\section*{What I want from $p(T)$}

I have a hole concentration $p(T)$ for Al-doped 4H-SiC and I want three things from it: the acceptor ground level, the acceptor density and the density of compensating donors. The tool is the free-carrier-concentration spectroscopy function
\begin{equation}
H(T,E_{\rm ref})=\frac{p(T)^2}{(kT)^{5/2}}\,\exp\!\left(\frac{E_{\rm ref}}{kT}\right),
\label{H}
\end{equation}
where $E_{\rm ref}$ is a reference energy that I choose freely. Building $H$ from data needs no derivative of $p$. I first derive what $H$ contains, and then what its maximum says about the level.

\textbf{Conventions.} Energies are counted upward from the valence-band top $E_v$. I write $\Delta_F=E_F-E_v$ for the Fermi level. A hole in bound state $r$ of an acceptor has binding energy $E_r$, with $r=1$ the ground state, so $E_1$ is the acceptor level and the largest $E_r$. The symbol $\mathrm e$ is Euler's number.

\textbf{Premises.}
\begin{enumerate}
\item The crystal is homogeneous and in thermal equilibrium. The valence band is parabolic and isotropic with density-of-states mass $m_h$ and spin degeneracy 2, and $p\ll N_v$, so Boltzmann statistics hold.
\item Acceptors are independent, and each binds at most one hole. The ionised acceptor has one state; the neutral acceptor has $g_r$ states of binding energy $E_r$.
\item All donors, of total density $N_D$, are ionised. Free electrons are dropped from the charge balance.
\item Masses, levels and densities do not depend on temperature.
\end{enumerate}

\section*{Step 1: free holes}

A hole at energy $\varepsilon$ below $E_v$ has Boltzmann weight $\exp[-(\varepsilon+\Delta_F)/kT]$. With the parabolic density of states,
\begin{equation}
p=\frac{1}{2\pi^2}\left(\frac{2m_h}{\hbar^2}\right)^{3/2}e^{-\Delta_F/kT}\int_0^\infty\!\sqrt{\varepsilon}\,e^{-\varepsilon/kT}d\varepsilon .
\end{equation}
The integral is $\tfrac12\sqrt{\pi}\,(kT)^{3/2}$, hence
\begin{equation}
p=N_v\,e^{-\Delta_F/kT},\qquad N_v=2\left(\frac{m_hkT}{2\pi\hbar^2}\right)^{3/2}=N_0\,(kT)^{3/2}.
\label{p}
\end{equation}
$N_0$ is independent of temperature.

\section*{Step 2: acceptors with excited states}

The chemical potential of holes, measured from the band edge, is $-\Delta_F$. Binding one hole in state $r$ therefore carries the grand-canonical weight $g_r\exp[(E_r-\Delta_F)/kT]$, relative to weight 1 for the ionised centre. Summing over the bound states gives the ratio of neutral to ionised acceptors,
\begin{equation}
\rho\equiv\frac{N_A^0}{N_A^-}=g(T)\,e^{(E_1-\Delta_F)/kT},\qquad
g(T)=g_1+\sum_{r\ge2}g_r\,e^{-(E_1-E_r)/kT}.
\label{rho}
\end{equation}
The excited states thus enter through a temperature-dependent degeneracy factor. For several acceptor species $i$, with densities $N_i$, ground levels $E_i$ and factors $g_i(T)$, the ionised density is
\begin{equation}
N_i^-=\frac{N_i}{1+\rho_i}=N_i\,\frac{e^{(\Delta_F-E_i)/kT}}{g_i+e^{(\Delta_F-E_i)/kT}} .
\end{equation}

\section*{Step 3: the content of $H$}

Charge neutrality under premise 3 reads
\begin{equation}
p=\sum_i N_i^- -N_D .
\label{neutral}
\end{equation}
I write $p^2$ as $p\cdot p$, insert \eqref{p} for one factor and \eqref{neutral} for the other. The prefactor becomes
\begin{equation}
\frac{N_0(kT)^{3/2}e^{-\Delta_F/kT}}{(kT)^{5/2}}\,e^{E_{\rm ref}/kT}=\frac{N_0}{kT}\,e^{(E_{\rm ref}-\Delta_F)/kT}.
\end{equation}
In each acceptor term $\Delta_F$ cancels between this exponential and the numerator of $N_i^-$, which leaves
\begin{equation}
H=\sum_i\frac{N_i}{kT}\,e^{-(E_i-E_{\rm ref})/kT}\,I_i-\frac{N_DN_0}{kT}\,e^{(E_{\rm ref}-\Delta_F)/kT},
\qquad
I_i=\frac{N_0}{g_i+e^{(\Delta_F-E_i)/kT}} .
\label{Hsum}
\end{equation}
The n-type form follows by exchanging the roles of the bands: $p\to n$, $N_v\to N_c$, $\Delta_F\to E_c-E_F$, donor levels $E_i$ counted down from $E_c$, and $N_D$ replaced by the density $N_A$ of ionised acceptors.

\section*{Step 4: the leading factor and its limits}

Let $\Delta=E_i-E_{\rm ref}$. The leading factor of \eqref{Hsum} obeys
\begin{equation}
\frac{d}{d(kT)}\left[\frac{N_i}{kT}e^{-\Delta/kT}\right]=N_i\,e^{-\Delta/kT}\,\frac{\Delta-kT}{(kT)^3}.
\label{lead}
\end{equation}
For $\Delta>0$ the sign changes from plus to minus at $kT=\Delta$, so there is one maximum, of height $N_i/(\mathrm e\,kT)$ taken at that temperature. For $\Delta\le0$ there is none.

It is tempting to read the level straight off the maximum of $H$ as $E_{\rm ref}+kT$. But $H$ also contains $I_i$. From \eqref{rho}, $e^{(\Delta_F-E_i)/kT}=g_i/\rho_i$, so
\begin{equation}
I_i=\frac{N_0}{g_i}\,\frac{\rho_i}{1+\rho_i},
\end{equation}
which is $N_0/g_i$ times the neutral fraction of species $i$. The maximum of the leading factor is the maximum of its term if $g_i$ and the neutral fraction are constant. For one species without donors, constant $g$ and neutral fraction 1, the reading is $E_1=E_{\rm ref}+kT_m$, and the height gives
\begin{equation}
N_{\rm bare}=\mathrm e\,g\,kT_m\,H(T_m)/N_0 .
\label{bareN}
\end{equation}

The opposite limit shows the danger. If $p$ is constant, \eqref{H} gives $H\propto (kT)^{-5/2}e^{E_{\rm ref}/kT}$. For $E_{\rm ref}<0$ this has a maximum at $kT=-2E_{\rm ref}/5$, set by the weight alone and carrying no level. I therefore need the maximum condition with $I_i$ and the donors kept.

\section*{Step 5: the full maximum condition for one acceptor}

Let $s=d\ln p/d\ln T$. From \eqref{H},
\begin{equation}
\frac{d\ln H}{d\ln T}=2s-\frac{E_{\rm ref}}{kT}-\frac52 ,
\end{equation}
so at a maximum $T_m$
\begin{equation}
s=\frac54+\frac{E_{\rm ref}}{2kT_m}.
\label{slope}
\end{equation}
The position of the maximum is a reading of the logarithmic slope of $p$, obtained without differentiating data.

Next I need the slope that the model predicts. Neutrality gives $N_A^-=p+N_D$ and $N_A^0=N_A-N_D-p$. With \eqref{rho} and $e^{-\Delta_F/kT}=p/N_v$,
\begin{equation}
\frac{p\,(p+N_D)}{N_A-N_D-p}=Q(T),\qquad Q=\frac{N_v}{Z},\qquad Z=\sum_r g_r\,e^{E_r/kT}.
\label{mass}
\end{equation}
This also gives $\rho=p/Q$. Taking the logarithm of \eqref{mass} and differentiating with respect to $\ln T$, where $dp/d\ln T=sp$, I get
\begin{equation}
s\,C=\frac{d\ln Q}{d\ln T},\qquad C=1+\frac{p}{p+N_D}+\frac{p}{N_A-N_D-p}.
\end{equation}
On the right, $N_v$ contributes $3/2$. For $Z$,
\begin{equation}
\frac{d\ln Z}{d\ln T}=-\frac{B}{kT},\qquad B=\frac1Z\sum_r g_rE_r\,e^{E_r/kT},
\end{equation}
where $B$ is the mean binding energy of a bound hole. Therefore
\begin{equation}
s\,C=\frac32+\frac{B}{kT}.
\label{sC}
\end{equation}
Inserting \eqref{slope} and solving for $B$ at $T=T_m$:
\begin{equation}
B=C\left(\frac54kT_m+\frac{E_{\rm ref}}2\right)-\frac32kT_m .
\label{B}
\end{equation}

To compare with the bare reading I split $C=2+(C-2)$, use
\begin{equation}
C-2=\frac{p}{N_A-N_D-p}-\frac{N_D}{p+N_D},
\end{equation}
and define the mean excitation energy $X=E_1-B\ge0$. The part with $C=2$ gives $E_{\rm ref}+kT_m$, so
\begin{equation}
\boxed{E_1=E_{\rm ref}+kT_m+\left(\frac54kT_m+\frac{E_{\rm ref}}2\right)\left[\frac{p}{N_A-N_D-p}-\frac{N_D}{p+N_D}\right]+X}
\label{final}
\end{equation}
The round bracket equals $kT_m\,s$. By \eqref{sC}, $s>0$, so the signs are fixed. Acceptor exhaustion and excited states put the true level above the bare reading, and compensation puts it below. If $E_{\rm ref}>E_1$, the left side minus $E_{\rm ref}$ is negative. A maximum then requires $N_D>0$, since the donor term is the one negative contribution.

\section*{Step 6: closing the extraction with two maxima}

Equation \eqref{final} contains $N_A$ and $N_D$, which are also unknown. I take two reference energies and read $(T_a,p_a)$ and $(T_b,p_b)$ at the two maxima of $H$, with $T_a<T_b$. The inputs known beforehand are $m_h$, all $g_r$ and the excited-state energies $E_{r\ge2}$.

For a trial $E_1$, $\rho_a=p_aZ(T_a)/N_v(T_a)$ and likewise $\rho_b$ are numbers. Since $N_A=N_A^-(1+\rho)$,
\begin{equation}
N_A=(1+\rho_a)(p_a+N_D)=(1+\rho_b)(p_b+N_D).
\label{two}
\end{equation}
Writing $p_b+N_D=(p_a+N_D)+(p_b-p_a)$ and collecting terms,
\begin{equation}
p_a+N_D=\frac{(1+\rho_b)(p_b-p_a)}{\rho_a-\rho_b}.
\label{ND}
\end{equation}
Using $N_A-N_D-p=\rho\,(p+N_D)$ in the definition of $C$,
\begin{equation}
C_a=1+\frac{p_a}{p_a+N_D}\left(1+\frac1{\rho_a}\right).
\label{Ca}
\end{equation}
Now \eqref{B} at $T_a$ is one equation in the one unknown $E_1$:
\begin{equation}
C_a\left(\frac54kT_a+\frac{E_{{\rm ref},a}}2\right)-\frac32kT_a-B(T_a)=0 .
\label{root}
\end{equation}
The equation can have more than one root, so I take as known beforehand a bracket that contains the true level and no other root. The root in this bracket gives $E_1$, then \eqref{ND} gives $N_D$ and \eqref{two} gives $N_A$. The maximum condition at $T_b$ has not been used, so it remains as a check.

\section*{Numerical illustration: a model of Al-doped 4H-SiC}

I test the route on a model crystal whose answer I know. Its assumed parameters are $N_A=$ 10¹⁷ cm$^{-3}$, $N_D=$ 10¹⁵ cm$^{-3}$, $m_h=$ 1 free-electron mass, and an acceptor ground level $E_1=$ 200 meV with $g_1=$ 4. Two excited levels are kept, also assumed: $E_2=$ 36 meV with $g_2=$ 16, and $E_3=$ 16 meV with $g_3=$ 36.

The readings come from the positive root of the quadratic \eqref{mass},
\begin{equation}
p=\frac{2Q(N_A-N_D)}{N_D+Q+\sqrt{(N_D+Q)^2+4Q(N_A-N_D)}} .
\end{equation}
I choose $E_{{\rm ref},a}=$ 240 meV and $E_{{\rm ref},b}=$ 100 meV, and locate a maximum of $H$ for each. The logarithmic curvature of $H$ is negative at both points.

From here on I use $T_a,p_a,T_b,p_b$ and forget $E_1$, $N_A$ and $N_D$. Solving \eqref{root} in the bracket from 160 to 240 meV, where it has one root, gives
\begin{center}
$E_1=$ 200.0 meV, \quad $N_A=$ 1.00 × 10¹⁷ cm$^{-3}$, \quad $N_D=$ 1.00 × 10¹⁵ cm$^{-3}$,
\end{center}
which are the values put in. The terms of \eqref{final}, evaluated with these results, are:

\begin{center}
\begin{tabular}{lcc}
 & maximum $a$ & maximum $b$\\
\hline
$T_m$ (K) & 201.2 & 392.9\\
$p(T_m)$ (cm$^{-3}$) & 1.38 × 10¹⁵ & 3.78 × 10¹⁶\\
$H(T_m)$ (cm$^{-6}$\,eV$^{-5/2}$) & 4.95 × 10⁴⁰ & 1.30 × 10³⁸\\
bare level $E_{\rm ref}+kT_m$ (meV) & 257.3 & 133.9\\
exhaustion term (meV) & 2.0 & 56.9\\
compensation term (meV) & -59.4 & -2.4\\
excitation term $X$ (meV) & 0.1 & 11.6\\
sum $E_1$ (meV) & 200.0 & 200.0\\
bare density \eqref{bareN} (cm$^{-3}$) & 1.55 × 10¹⁸ & 8.46 × 10¹⁵\\
\end{tabular}
\end{center}

The two bare levels bracket the true one, and the two bare densities bracket the true $N_A$. At $a$ the reference energy exceeds $E_1$, so the leading factor has no maximum there at all; the maximum of $H$ exists through compensation. At $b$ exhaustion is the largest correction, and the excited states add more than they do at $a$. The sum in column $b$ is the unused check, and it agrees with column $a$.

The bare level falls through the true level as the maximum moves to higher temperature, and stronger compensation shifts the crossing to higher $T_m$. Plotted is $E_{\rm ref}+kT_m$ against $T_m$, with $E_{\rm ref}$ varying along each curve according to \eqref{slope}, for $N_D=$ 1 × 10¹⁴, 1 × 10¹⁵ and 1 × 10¹⁶ cm$^{-3}$. The acceptor density $N_A=$ 10¹⁷ cm$^{-3}$, the mass $m_h$ and all levels and degeneracies are held at the values of the model crystal.

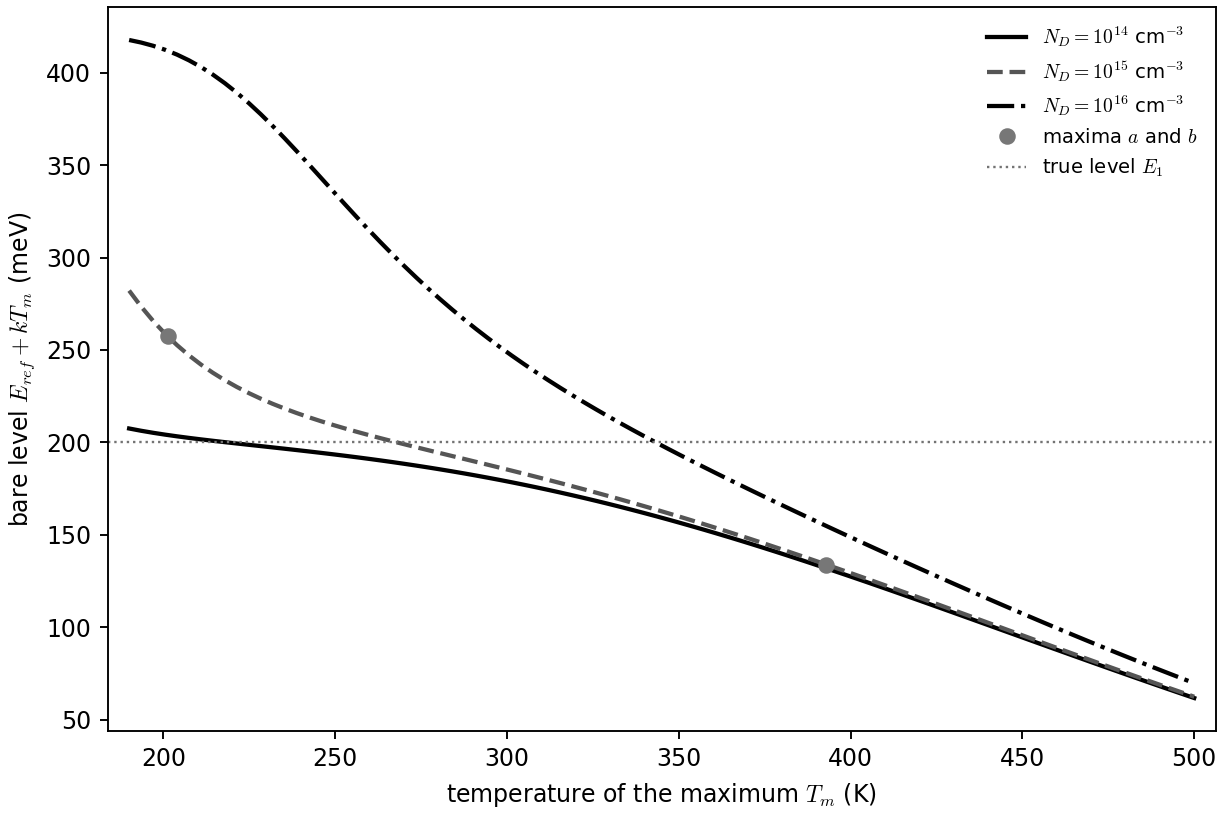

Two premises remain to be checked at these points. First, $p/N_v$ is 1.00 × 10⁻⁴ at $a$ and 0.00100 at $b$, so Boltzmann statistics are consistent. Second, with $n=N_cN_v\,e^{-E_g/kT}/p$, the compiled 4H-SiC band gap $E_g=$ 3.26 eV (Deguchi 2016, temperature not stated, held constant here) and an assumed conduction-band density-of-states mass of 1 free-electron mass, $n/p$ is 2.28 × 10⁻⁷⁴ at $a$ and 1.53 × 10⁻³⁶ at $b$. Dropping the electrons from \eqref{neutral} is therefore consistent at both readings.